# Ordering temperature of a Heisenberg monolayer with weak anisotropy

For spins $S$ on a square lattice, with exchange $J$ per bond and a magnon gap $\langle S^z\rangle\Delta$, the random-phase approximation (RPA) gives, for $0<\Delta\ll J$,

$$k_BT_c\simeq k_BT_{\log}\equiv\frac{4\pi}{3}\,\frac{J\,S(S+1)}{\ln(32J/\Delta)}.\tag{1}$$

### At "per bond" and "gap": what $J$ and $\Delta$ are

The lattice is infinite and has spacing $a$. Spin operators are dimensionless, and wave vectors are measured in units of $1/a$. The Hamiltonian is

$$H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-\frac{\Delta}{4}\sum_{\langle ij\rangle}S_i^zS_j^z ,$$

with $J>0$, $\Delta>0$ and each nearest-neighbour bond counted once. The easy axis $z$ comes from the anisotropic exchange, and the model contains no applied field and no dipolar term. The spin commutation rules give

$$[S_i^+,H]=\sum_{j}\Big[\big(J+\tfrac{\Delta}{4}\big)S_i^+S_j^z-J\,S_i^zS_j^+\Big],$$

where $j$ runs over the four neighbours of $i$. The RPA replaces each $S^z$ on the right by $m=\langle S^z\rangle$, and this closure is a premise of everything that follows. A Fourier transform then gives $[S_{\mathbf k}^+,H]=m\varepsilon_{\mathbf k}S_{\mathbf k}^+$, with

$$\varepsilon_{\mathbf k}=\Delta+4J(1-\gamma_{\mathbf k}),\qquad \gamma_{\mathbf k}=\tfrac12(\cos k_x+\cos k_y).\tag{2}$$

At small $k$, $\varepsilon_{\mathbf k}\simeq\Delta+Jk^2$. The gap $m\Delta$ equals $S\Delta$ at $T=0$ and closes with $m$, so a zero-temperature gap has to be divided by $S$ before it enters (1).

We write $X=S(S+1)$, $\delta=\Delta/J$ and $L=\ln(32/\delta)$. A bar denotes the average over the Brillouin zone, so that $\bar\varepsilon=4J+\Delta$.

### At "RPA": how $m$ is fixed

If $[A,H]=EA$, the cyclic property of the trace gives $\langle BA\rangle=\langle[A,B]\rangle/(e^{E/k_BT}-1)$. Take $A=S^+_{\mathbf k}$, let $B$ act on the single site $i$, and sum over $\mathbf k$:

$$\langle BS_i^+\rangle=\Phi\,\langle[S_i^+,B]\rangle,\qquad \Phi=\overline{\big(e^{m\varepsilon_{\mathbf k}/k_BT}-1\big)^{-1}}.\tag{3}$$

Choose $B=P_\mu S_i^-$, where $P_\mu$ projects on $S_i^z=\mu<S$ and has expectation value $p_\mu$. The operators $P_\mu S^-S^+$ and $S^+P_\mu S^-$ are the same multiple of $P_\mu$ and $P_{\mu+1}$ respectively, so (3) reads $p_\mu=\Phi\,(p_{\mu+1}-p_\mu)$. The populations therefore form a geometric series with ratio $e^x=1+1/\Phi$, whose mean is

$$m=\big(S+\tfrac12\big)\coth\!\big[\big(S+\tfrac12\big)x\big]-\tfrac12\coth\frac x2 .\tag{4}$$

Equations (3) and (4) determine $m(T)$.

### At "$S(S+1)/3$": the limit $m\to0$

The definition of $x$ and the second equation of (3) give two expressions for $\Phi+\frac12$:

$$\tfrac12\coth\frac x2=\tfrac12\,\overline{\coth\frac{m\varepsilon_{\mathbf k}}{2k_BT}} .$$

For small $x$, (4) becomes $m=Xx/3-X(2X+1)x^3/90+\dots$ Invert this series and use $\frac12\coth(x/2)=1/x+x/12+\dots$ on both sides:

$$\frac{X}{3m}-\frac{4X-3}{20X}\,m=\frac{k_BT\,G}{m}+\frac{\bar\varepsilon\,m}{12k_BT}+O(m^3),\qquad G=\overline{1/\varepsilon_{\mathbf k}} .\tag{5}$$

The ordering temperature is the temperature at which the nonzero solution reaches $m=0$. There the terms in $1/m$ must balance:

$$k_BT_c=\frac{X}{3G}.\tag{6}$$

As $m\to0$ all magnon energies $m\varepsilon_{\mathbf k}$ fall below $k_BT$, so each mode takes the classical occupation $k_BT/m\varepsilon_{\mathbf k}$ whatever the spin. The spin enters through $X/3$, the mean of $(S^z)^2$ over equally populated levels. Raising $J$ or $\Delta$ lowers $G$, so $T_c$ increases with both.

### At the logarithm: what dimensions decide

The Hamiltonian contains two energies and no length, so $k_BT_c/J$ is a function of $S$ and $\delta$. Equation (6) factorises this function into $X$ times a function of $\delta$. Large $J$ and small $\Delta$ are thus one regime, and small $J$ and large $\Delta$ are the other.

The two terms of $\Delta+Jk^2$ are equal at $k=a/\ell$, which defines the length

$$\ell=a\sqrt{J/\Delta}.$$

In $D$ dimensions the substitution $k=q\sqrt\delta$ extracts a factor $\delta^{D/2-1}/J$ from $\int d^Dk/(\Delta+Jk^2)$. For $D=2$ the power vanishes, and $\delta$ survives in the upper limit of the integral. With the quadratic dispersion on a disc of radius $k_c$,

$$G_{\rm disc}=\int_0^{k_c}\frac{k\,dk}{2\pi(\Delta+Jk^2)}=\frac{1}{4\pi J}\ln\Big(1+\frac{k_c^2}{\delta}\Big).\tag{7}$$

Each decade of $k$ well inside the range from $a/\ell$ to $k_c$ contributes the same amount. The long waves fix the prefactor $4\pi$ in (1), and they leave the constant $k_c^2$ under the logarithm open.

### At "32": the lattice sum

Put $\kappa=4J/(4J+\Delta)$, so that $\varepsilon_{\mathbf k}=\bar\varepsilon\,(1-\kappa\gamma_{\mathbf k})$. With $k_x=u+v$ and $k_y=u-v$, one has $\gamma_{\mathbf k}=\cos u\cos v$, and the zone average becomes independent averages over $u$ and $v$. Odd powers of $\gamma_{\mathbf k}$ average to zero, and the geometric series gives

$$W\equiv\bar\varepsilon\,G=\sum_{n=0}^\infty\left[\frac{1}{4^n}\binom{2n}{n}\right]^2\kappa^{2n}=\frac2\pi K(\kappa).$$

Here $K(\kappa)=\int_0^{\pi/2}(1-\kappa^2\sin^2\phi)^{-1/2}d\phi$ is the complete elliptic integral of modulus $\kappa$. For any $\delta>0$, the RPA result is therefore

$$k_BT_c=\frac{X\,(4J+\Delta)}{3W}.\tag{8}$$

For small $\delta$, the complementary modulus obeys $\kappa'^2=1-\kappa^2=\frac\delta2\big(1-\frac38\delta+\dots\big)$. The expansion of $K$ near unit modulus is

$$K=\ln\frac4{\kappa'}+\frac{\kappa'^2}{4}\Big(\ln\frac4{\kappa'}-1\Big)+\dots$$

Its first term gives $\pi W\simeq\ln(16/\kappa'^2)\simeq\ln(32/\delta)$, so the 32 is the 16 of the elliptic integral divided by the $\frac12$ in $\kappa'^2$. The lattice thus acts as a disc with $k_c^2=32$, whereas a disc with the area of the zone has $k_c^2=4\pi$.

To the next order $\pi W=L+\frac\delta8(L+1)$. Division by $1+\delta/4$ gives $4\pi JG=L-\frac\delta8(L-1)+O(\delta^2L)$, and hence

$$T_c=T_{\log}\Big[1+\frac\delta8\Big(1-\frac1L\Big)+O(\delta^2)\Big].\tag{9}$$

This establishes (1) and shows that it lies below the full RPA value at small $\delta$. Its relative error is linear in $\delta$, whereas a wrong constant under the logarithm causes a relative error of order $1/L$.

### At "$\Delta\ll J$": the opposite limit and the crossover

Replacing $\varepsilon_{\mathbf k}$ by $\bar\varepsilon$ in (3) gives $x=m\bar\varepsilon/k_BT$, which turns (4) into the mean-field equation. Its ordering temperature is $k_BT_{\rm MF}=X(4J+\Delta)/3$, so (8) reads $T_c=T_{\rm MF}/W$. The series for $W$ starts at 1 and has positive terms, hence $T_c<T_{\rm MF}$.

For $\Delta\gg J$ the modulus $\kappa$ is small, and inverting $W=1+\kappa^2/4+9\kappa^4/64+\dots$ gives

$$T_c=T_{\rm MF}\Big[1-\frac{\kappa^2}{4}-\frac{5\kappa^4}{64}-\dots\Big].\tag{10}$$

The dispersion is then a small part of the magnon energy, and the RPA ordering temperature grows linearly with $\Delta$. For $\Delta\ll J$, by contrast, the reduction factor $W\simeq L/\pi$ grows without bound.

By (8), $T_{\log}$ lies 1% below $T_c$ at $\delta$ = 0.098. We place the crossover between the two regimes at the point between $\delta=1$ and $\delta=4$ where $T_{\log}$ is as far below $T_c$ as $T_{\rm MF}$ is above it. This happens at $\delta$ = 2.21, where both are off by 14%. The length $\ell$ is there 0.67 lattice spacings, and the range of wave vectors that produced the logarithm, from $a/\ell$ to $k_c=\sqrt{32}$, spans less than a decade.

The plot below shows the full RPA result (8), the logarithmic form (1) and the mean-field value against $\delta$, in units of $JX/k_B$, so that the curves hold for any spin. As $\delta$ decreases, $T_{\log}$ merges with $T_c$ and both keep falling slowly, whereas $k_BT_{\rm MF}/JX$ levels off at $4/3$. Beyond the crossover, marked at $\delta$ = 2.21, the mean-field value is the better approximation, and $T_c$ approaches it from below.

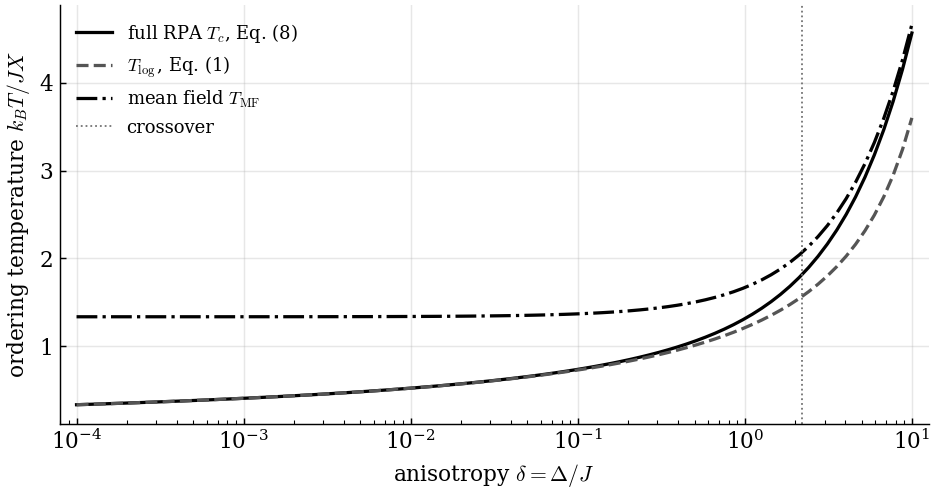

### At "$\Delta\to0$": how slowly $T_c$ vanishes

Equation (1) tends to zero with $\Delta$, in agreement with the Mermin–Wagner theorem for isotropic short-range exchange in two dimensions. Its logarithmic derivatives are

$$\frac{\partial\ln T_{\log}}{\partial\ln\Delta}=\frac1L,\qquad\frac{\partial\ln T_{\log}}{\partial\ln J}=1-\frac1L .$$

They add up to 1, as dimensional analysis requires. Halving $T_{\log}$ at fixed $J$ takes a doubling of $L$, that is, the replacement $\delta\to\delta^2/32$. Solved for the anisotropy, (1) becomes

$$\Delta=32J\exp\Big(-\frac{4\pi JX}{3k_BT_{\log}}\Big).$$

A small relative error in the ordering temperature is therefore multiplied by $L$ when $\Delta$ is inferred from it at known $J$.

### At "$S$": two measures of the classical limit

Define the classical limit as $S\to\infty$ at fixed $JS^2$ and $\Delta S^2$. Equation (6) then tends to $k_BT_{\rm cl}=S^2/3G$, and at finite spin

$$T_c=T_{\rm cl}\,(1+1/S).$$

This correction is independent of $\delta$, and it disappears if the classical spin is given the length $\sqrt X$ instead of $S$.

The growth of order below $T_c$ carries a second correction, which this choice of length does not remove. Multiply (5) by $3m/X$ and use $\bar\varepsilon/k_BT_c=3W/X$ in the term of order $m^2$. To first order in $1-T/T_c$,

$$\frac{m^2}{X}=\frac53\,\frac{1-T/T_c}{1+\eta},\qquad\eta=\frac{5W-3}{4X}.\tag{11}$$

For large spin the amplitude tends to $5/3$ for any $\delta$, with leading relative correction $-\eta$. For the smallest spin, $S=\frac12$, (11) reduces to $m^2=(3/4W)(1-T/T_c)$, which depends on the anisotropy through $W$.

The crossover $\eta=1$ lies at the spin

$$S^*=\tfrac12\big(\sqrt{5W-2}-1\big).$$

At fixed large $X$, with $W\simeq L/\pi$, the same condition gives the anisotropy

$$\delta^*\simeq32\exp\big[-\pi(4X+3)/5\big].$$

The limits $S\to\infty$ and $\delta\to0$ do not commute in (11): $\eta$ vanishes in the first and diverges as $5L/4\pi X$ in the second.

### At "$T$": the loss of order at low temperature

In terms of $\Phi$, (4) reads

$$m=S-\Phi+\frac{2S+1}{(1+1/\Phi)^{2S+1}-1},$$

so $S-m\simeq\Phi$ for $\Phi\ll1$. Averaging the quartic term of (2) over directions gives $\varepsilon=\Delta+Jk^2-Jk^4/16$. The density of states per site near the band bottom is then $[1+(\varepsilon-\Delta)/8J]/4\pi J$. With $\theta=k_BT/mJ\ll1$ and $y=m\Delta/k_BT$, integration of the Bose function gives

$$\Phi=\frac{\theta}{4\pi}\Big[-\ln(1-e^{-y})+\frac\theta8\,\mathrm{Li}_2(e^{-y})+O(\theta^2)\Big],\tag{12}$$

where $\mathrm{Li}_2(z)=\sum_{n\ge1}z^n/n^2$. To leading order in $\Phi$ we may set $m=S$ in $\theta$ and $y$. Then $y=T_\Delta/T$ and $\theta=T/T_J$, with the scales $T_\Delta=S\Delta/k_B$ and $T_J=SJ/k_B$. At temperatures low enough that $\Phi\ll1$, (12) has two limits.

- For $T\ll T_\Delta$ the loss of order is activated: $\Phi\simeq\frac{\theta}{4\pi}e^{-y}\big(1+\frac12e^{-y}+\frac\theta8\big)$.
- For $T_\Delta\ll T\ll T_J$, as long as $\Phi\ll1$, it is logarithmic: $\Phi\simeq\frac{\theta}{4\pi}\big(\ln\frac1y+\frac y2+\frac{\pi^2\theta}{48}\big)$.

The logarithm in the second limit is that of (7), with the thermal cutoff $k_c^2=\theta$ in place of 32.

### At the numbers: a model Mn-based layer with $S=5/2$

Take $S=5/2$ with the assumed parameters $J$ = 1 meV, $\Delta$ = 0.01 meV and $a$ = 0.4 nm. The results are those of this model in the RPA. Here $\delta$ = 0.010, $L$ = 8.07, $W$ = 2.57 and $\ell$ = 4.0 nm.

Equation (8) gives $T_c$ = 52.76 K, and (1) gives 52.70 K. The first exceeds the second by 0.11%, and the correction in (9) is 0.11%. The disc with the area of the zone gives 59.6 K, and the mean-field value is 136 K. Varying $\Delta$ at the same $J$ gives the following temperatures.

| $\delta$ | $T_c$ from (8), K | $T_{\log}$, K | Equation (9), K | $T_{\rm MF}$, K |
|---|---|---|---|---|
| 10⁻⁶ | 24.61 | 24.61 | 24.61 | 135.4 |
| 10⁻⁴ | 33.55 | 33.55 | 33.55 | 135.4 |
| 0.01 | 52.76 | 52.70 | 52.76 | 135.7 |
| 1 | 133.2 | 122.7 | 133.6 | 169.2 |
| 10 | 463.9 | 365.7 | 429.8 | 473.9 |

**Sensitivity.** The logarithmic derivatives are 0.124 for $\Delta$ and 0.876 for $J$. Halving $T_{\log}$ requires $\delta$ = 3.1 × 10⁻⁶. To reach $T_c$ = 300 K, (8) requires either $J$ = 7.07 meV at unchanged $\Delta$, or $\Delta$ = 5.32 meV at unchanged $J$. The first route multiplies $J$ by 7.1. The second multiplies $\Delta$ by 530 and takes the layer past the crossover out of the logarithmic regime.

**Distance from the classical limit.** The factor $1+1/S$ is $7/5$, and $T_{\rm cl}$ = 37.7 K. In (11), $\eta$ = 0.28, so the amplitude is 0.78 of its classical value. The crossover spin is $S^*$ = 1.15, which puts $S=5/2$ on the classical side. At this spin the layer stays on that side down to $\delta^*$ = 1.4 × 10⁻⁹.

**Temperature scales.** The two scales are $T_\Delta$ = 0.29 K and $T_J$ = 29.0 K, both below $T_c$. At 3 K, between the two, (12) with $m=S$ gives $S-m$ = 0.020. The top of the zero-temperature magnon band, $S(8J+\Delta)$, corresponds to 232 K, which is above $T_c$. The classical occupation of the whole band in (6) therefore comes, for this layer, from the softening of the magnons as $m\to0$.